## Appendix: Thickness of a pre-amorphised layer that limits the channelled tail

### Premises and conventions

A crystal carries an amorphous surface layer of thickness $t$, bounded below by a sharp plane interface. Depth $z$ is measured from the surface along the inward normal. The following premises are used throughout.

1. In a target that is amorphous at all depths, the final depths of the ions follow a Gaussian with mean $R_p$ and standard deviation $s$:
$$g(z)=\frac{1}{\sqrt{2\pi}\,s}\exp\!\left[-\frac{(z-R_p)^2}{2s^2}\right].$$
The Gaussian is normalised over the whole line, and its integral stands for all incident ions. The part at $z<0$ is counted among the ions that do not reach the interface.
2. In that fully amorphous target, an ion that has crossed the plane $z=t$ does not come back through it.
3. Of the ions that cross the interface into the crystal, at most a fraction $f$ is channelled, whatever the value of $t$.

The tail fraction $T$ is the number of ions channelled in the crystal divided by the number of incident ions. The task is to find the smallest $t$ that ensures $T\le\varepsilon$ when nothing more than the bound $f$ is known about the channelled share, with $0<\varepsilon<f$.

The complementary error function is defined by
$$\operatorname{erfc}(u)=\frac{2}{\sqrt{\pi}}\int_u^\infty e^{-w^2}\,dw, \qquad (1)$$
and $\operatorname{erfc}^{-1}$ denotes its inverse function, not its reciprocal. It decreases from 2 at $u\to-\infty$ through 1 at $u=0$ to 0 at $u\to\infty$.

The numerical case is a model of As implanted at 15 keV into pre-amorphised Ge. The energy enters through the two range parameters, which are assumed: $R_p=$ 12 nm and $s=$ 5 nm. The bound on the channelled share is also assumed, $f=$ 0.2. The prescribed limit is $\varepsilon=$ 0.001, and the incident dose is 10¹⁵ cm$^{-2}$. The thicknesses below are therefore results of this model.

### A wrong attempt

**This derivation contains an error, and its final formula is wrong.** Its equations carry the letter W.

Up to the moment at which an ion first reaches the interface, it moves through the same amorphous material as in the fully amorphous target. By premise 2, it reaches the interface if its final depth in the fully amorphous target would exceed $t$, and otherwise it does not. The crossing fraction is thus
$$P(t)=\int_t^\infty g(z)\,dz. \qquad (\mathrm{W1})$$

With $w=(z-R_p)/(\sqrt2\,s)$ and $dz=\sqrt2\,s\,dw$, the integral becomes
$$P(t)=\frac{1}{\sqrt\pi}\int_u^\infty e^{-w^2}\,dw,\qquad u=\frac{t-R_p}{\sqrt2\,s}. \qquad (\mathrm{W2})$$

The integral is identified as the complementary error function:
$$P(t)=\operatorname{erfc}(u). \qquad (\mathrm{W3})$$

At most a fraction $f$ of these ions is channelled, so the requirement is set as $f\operatorname{erfc}(u)\le\varepsilon$. Since $\operatorname{erfc}$ decreases, this gives
$$t\ \ge\ t_W=R_p+\sqrt2\,s\,\operatorname{erfc}^{-1}\!\left(\frac{\varepsilon}{f}\right). \qquad (\mathrm{W4})$$

For the model, $\operatorname{erfc}^{-1}(\varepsilon/f)=$ 1.985, and the wrong answer is $t_W=$ 26.04 nm.

### The symptom

Three checks expose the error, and none of them needs a numerical value.

**Symmetry.** Put the interface at the mean depth, $t=R_p$. The Gaussian is symmetric about $R_p$, so half of the ions have a final depth beyond it. Equation (W3) gives $\operatorname{erfc}(0)=1$, which would mean that every ion crosses.

**Conservation of ions.** Every incident ion either crosses the interface or does not. Reflecting the Gaussian about $R_p$ turns the part above the interface into a part beyond a plane with parameter $-u$. The fraction that does not cross must therefore be given by the same function as $P$, taken at $-u$, and the two fractions must add up to 1. With (W3) they add up to
$$\operatorname{erfc}(u)+\operatorname{erfc}(-u)=2.$$
The count is too large by a factor of 2 at every thickness, which points to a lost factor of one half.

**The limit of a weak requirement.** Let $\varepsilon$ approach $f$. By premise 3 the tail fraction cannot exceed $f$, so the requirement $T\le f$ is met without any amorphous layer. Equation (W4) nevertheless demands $t\ge R_p$ in this limit, because $\operatorname{erfc}^{-1}(1)=0$.

### The faulty line

Equations (W1) and (W2) are correct. The substitution turns the prefactor $1/(\sqrt{2\pi}\,s)$ into $1/\sqrt\pi$, as stated. The fault lies in the step from (W2) to (W3): definition (1) has the prefactor $2/\sqrt\pi$, whereas (W2) has $1/\sqrt\pi$. The integral in (W2) is half of the complementary error function.

The steps after (W3) are valid deductions from a false premise. Equation (W4) thus inherits the error in the argument of the inverse function, where $\varepsilon/f$ stands in place of $2\varepsilon/f$.

### The mended derivation

From (W2) and definition (1), the crossing fraction is
$$P(t)=\frac12\operatorname{erfc}\!\left(\frac{t-R_p}{\sqrt2\,s}\right). \qquad (2)$$

This passes the first two checks: $P(R_p)=\tfrac12$, and the fractions at $u$ and $-u$ add up to 1.

By premise 3,
$$T\le f\,P(t)=\frac f2\operatorname{erfc}\!\left(\frac{t-R_p}{\sqrt2\,s}\right). \qquad (3)$$

The limit $T\le\varepsilon$ is ensured if the right-hand side of (3) does not exceed $\varepsilon$, that is, if
$$\operatorname{erfc}\!\left(\frac{t-R_p}{\sqrt2\,s}\right)\le\frac{2\varepsilon}{f}.$$

For $0<\varepsilon<f$ the number $2\varepsilon/f$ lies between 0 and 2, where the inverse function is defined. Because $\operatorname{erfc}$ decreases, applying its inverse reverses the inequality:
$$\boxed{\,t\ \ge\ t_{\min}=R_p+\sqrt2\,s\,\operatorname{erfc}^{-1}\!\left(\frac{2\varepsilon}{f}\right)\,} \qquad (4)$$

If $t_{\min}$ is negative, every $t\ge0$ satisfies the condition and no layer is needed. This also settles the third check, since $t_{\min}\to-\infty$ as $\varepsilon\to f$.

If $t_{\min}$ is positive, it is the smallest thickness that gives the guarantee. The premises admit the case in which the channelled share equals $f$. In that case $T=fP(t)$, and since $P$ decreases strictly with $t$, any thinner layer gives $T>\varepsilon$.

For the model, $2\varepsilon/f=$ 0.010 and $\operatorname{erfc}^{-1}(2\varepsilon/f)=$ 1.821, so that
$t_{\min}=$ 24.88 nm.

At this thickness a fraction $\varepsilon/f=$ 0.0050 of the incident ions crosses the interface. The areal density of channelled ions is then at most 1.0 × 10¹² cm$^{-2}$.

### Size of the error

The wrong formula overstates the required thickness by
$$\Delta t=t_W-t_{\min}=\sqrt2\,s\left[\operatorname{erfc}^{-1}\!\left(\frac{\varepsilon}{f}\right)-\operatorname{erfc}^{-1}\!\left(\frac{2\varepsilon}{f}\right)\right]. \qquad (5)$$

The bracket is positive because the inverse function decreases and $\varepsilon/f<2\varepsilon/f$. In the model for 15 keV As, $\Delta t=$ 1.16 nm. This is 4.6 % of the required thickness and 9.0 % of the margin $t_{\min}-R_p$.

A layer of thickness $t_W$ does keep the tail below the limit, but it is thicker than the requirement demands. Inserting $t_W$ into (3) gives
$$f\,P(t_W)=\frac f2\cdot\frac{\varepsilon}{f}=\frac{\varepsilon}{2},$$
so the layer is designed for half of the permitted tail. In the model this corresponds to at most 5.0 × 10¹¹ cm$^{-2}$ channelled ions.

The slip also matters when an existing layer is judged. For a layer with $t=t_{\min}$, equation (W3) predicts a tail bound of $2\varepsilon$, or 2.0 × 10¹² cm$^{-2}$ in the model. A layer that meets the requirement would be rejected.

The plot below shows the correct and the wrong bound on the tail fraction against the layer thickness, with $R_p=$ 12 nm, $s=$ 5 nm and $f=$ 0.2 held fixed. The wrong curve lies a factor of 2 above the correct one at every thickness. It therefore reaches the limit $\varepsilon=$ 0.001 only at $t_W$, whereas the correct curve reaches it already at $t_{\min}$.

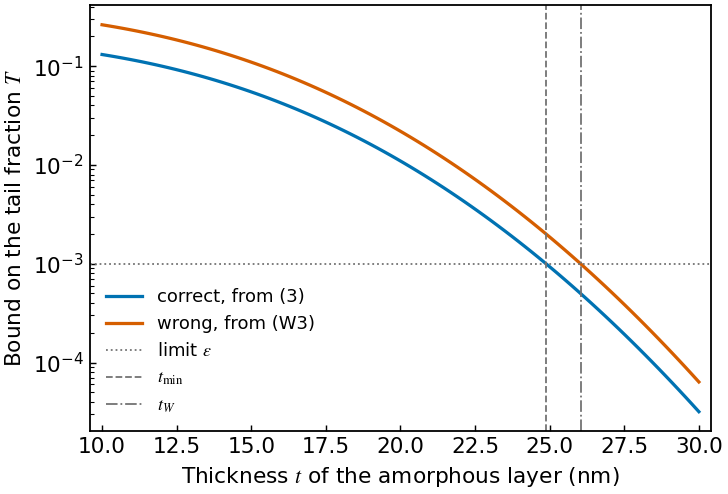

A factor of 2 in the tail thus becomes a shift in thickness, and this shift can be bounded. Let $u_c=\operatorname{erfc}^{-1}(2\varepsilon/f)$ and $u_W=\operatorname{erfc}^{-1}(\varepsilon/f)$, and assume $\varepsilon<f/2$, so that $u_c>0$. With $G(u)=\tfrac12\operatorname{erfc}(u)$, the inequality $w/u>1$ for $w>u>0$ gives
$$G(u)=\frac1{\sqrt\pi}\int_u^\infty e^{-w^2}dw<\frac1{\sqrt\pi}\int_u^\infty\frac wu\,e^{-w^2}dw=\frac{e^{-u^2}}{2u\sqrt\pi}.$$

Since $G'(u)=-e^{-u^2}/\sqrt\pi$, it follows that $-G'(u)/G(u)>2u$. The values $G(u_c)=\varepsilon/f$ and $G(u_W)=\varepsilon/(2f)$ differ by a factor of 2, hence
$$\ln2=\int_{u_c}^{u_W}\left(-\frac{G'(u)}{G(u)}\right)du>u_W^2-u_c^2=(u_W-u_c)(u_W+u_c)>2u_c\,(u_W-u_c).$$

Multiplying $u_W-u_c<\ln2/(2u_c)$ by $\sqrt2\,s$ and using $u_c=(t_{\min}-R_p)/(\sqrt2\,s)$ yields
$$\Delta t<\frac{s^2\ln2}{t_{\min}-R_p}. \qquad (6)$$

As $\varepsilon/f\to0$, the margin $t_{\min}-R_p$ grows without limit at fixed $s$, and the error in thickness tends to zero. The error in the tail bound remains a factor of 2.

The table evaluates (4), (W4), (5) and (6) for three prescribed ratios $\varepsilon/f$, with the same assumed $R_p$ and $s$. Differences are taken before rounding.

| $\varepsilon/f$ | $t_{\min}$ (nm) | $t_W$, wrong (nm) | $\Delta t$ (nm) | bound (6) (nm) |
|---|---|---|---|---|
| 0.1 | 18.41 | 20.22 | 1.82 | 2.70 |
| 0.01 | 23.63 | 24.88 | 1.25 | 1.49 |
| 0.001 | 27.45 | 28.45 | 1.00 | 1.12 |

From row to row the required thickness rises while the error in it falls. In each row the error is smaller than the standard deviation $s$.